Put a particle in a liquid on a flat stretch of line, with target $B$ at one end and a reflecting wall, $A$, at the other. Halfway along, it has an even chance of touching either end first, and that chance changes linearly with position. Now let the ground rise and fall. The particle below is a model, with friction so strong that inertia plays no part, and its prospects were computed numerically. Follow it from start $a$.

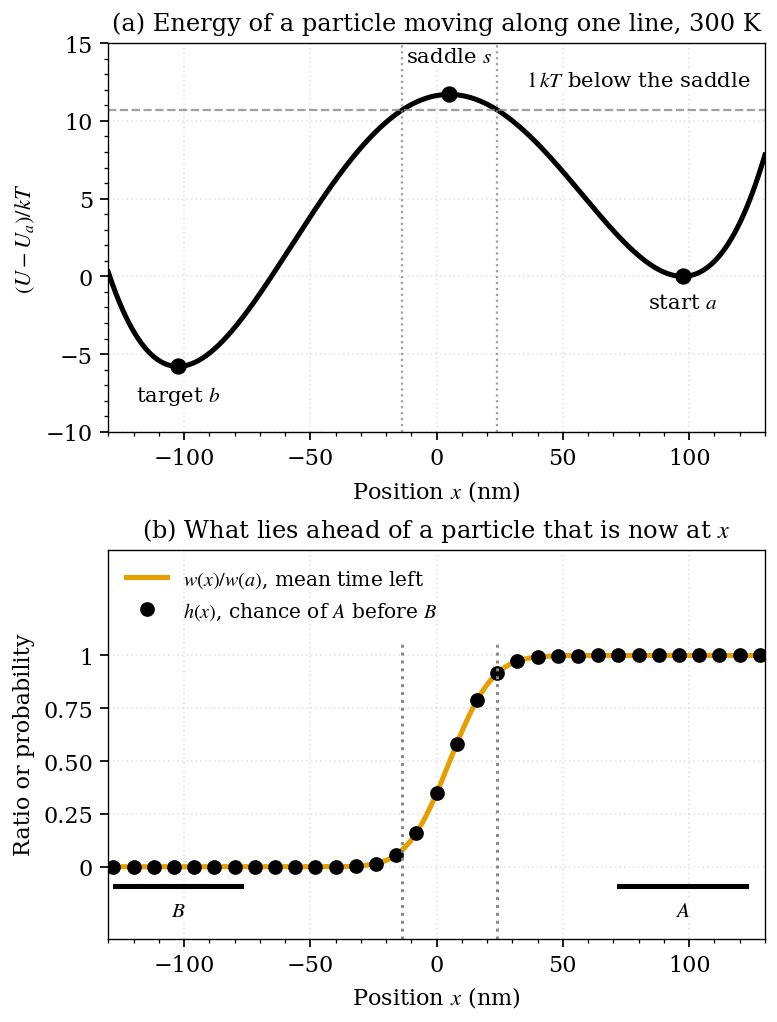

At first the particle jiggles in the right-hand well. In panel (b) it is on the upper plateau: wandering from 70 to 55 nm covers a tenth of the 150 nm gap between bars $A$ and $B$, yet $h$, its chance of touching $A$ before $B$, falls by nothing you can see. On flat ground it would fall by 0.1.

Eventually a run of thermal kicks lifts it between the dotted lines. They are about 38 nm apart, a quarter of the gap, so on flat ground they would enclose a quarter of the change in $h$. Read the heights at which the curve meets the two lines: the rise between them is more than three times that.

One rule covers both cases. A steady flow from $A$ to $B$ must carry the same current through every point, which requires the slope of $h$ to be proportional to $e^{U/kT}$. Constant $U$ gives a straight line; a barrier gathers the slope at its top.

Now suppose the particle has reached the left dotted line. Its mean time left, $w$, is still a visible fraction of the full escape time $w(a)$, although the slide into $B$ is quick. The average is held up by the few particles that fall back to $A$ and must wait all over again:

$$w(x)\approx h(x)\,w(a).$$

That is why the black dots sit on the orange curve.

This match does not carry over to flat ground, where the crossing itself takes the time. Halfway to the wall, $h=\tfrac12$, but the mean time left is $\tfrac34$ of its value at the wall.